# Range of validity of the full step in Hartree–Fock density mixing

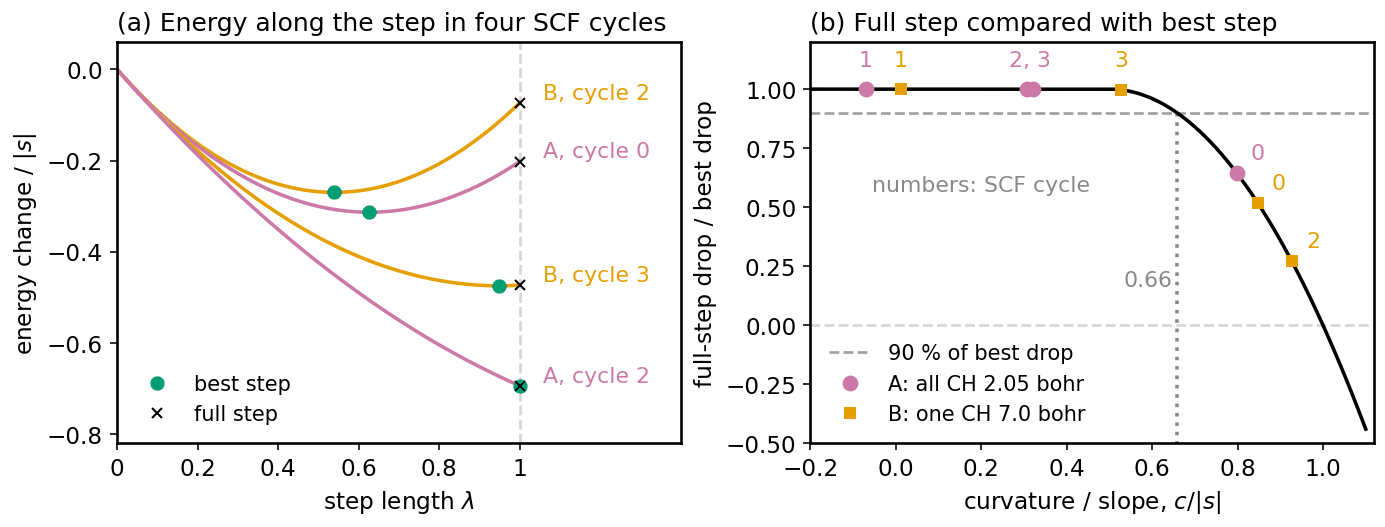

**Figure 1.** Full and energy-optimal steps for ethylene (RHF/6-31G). Geometry A (pink) has all C–H bonds at 2.05 bohr; B (orange) has one stretched to 7.0 bohr. (a) Energy change $s\lambda+c\lambda^2$, with $s<0$, from the current density matrix ($\lambda=0$) to the aufbau projector of its Fock matrix ($\lambda=1$), divided by $|s|$. (b) Energy drop of the full step relative to the best drop on $0\le\lambda\le1$. Numbers label cycles 0–3 of the optimally damped run.

The simple choice $\lambda=1$ recovers at least 90 % of the best energy drop for $c/|s|\le0.66$. It is exactly optimal up to $c/|s|=0.5$, where the plateau in Fig. 1b ends. Beyond that point the best step is $\lambda^*=|s|/2c$, and the full step forfeits a fraction $[(1-\lambda^*)/\lambda^*]^2$ of the best drop. The loss is thus second order in the overshoot, and the 90 % limit corresponds to $\lambda^*=0.76$. For A, cycle 0, the minimum in Fig. 1a lies near $\lambda=0.63$, which gives a loss of $(0.37/0.63)^2\approx0.34$, in agreement with the height of its point in Fig. 1b. The same construction applied to the uppermost curve in Fig. 1a yields the lowest square in Fig. 1b.

Both initial cycles fall outside the range. Geometry A then stays on the plateau, whereas B leaves it again after cycle 1, so a switch to full steps should be tied to $c/|s|$ rather than to the cycle number. The criterion concerns the drop in a single step, not convergence: undamped iteration from the same start converges for A, but for B it ends in an oscillation. Since $c$ requires the Fock matrix at $\lambda=1$, which the full step needs next in any case, optimal damping adds no Fock build.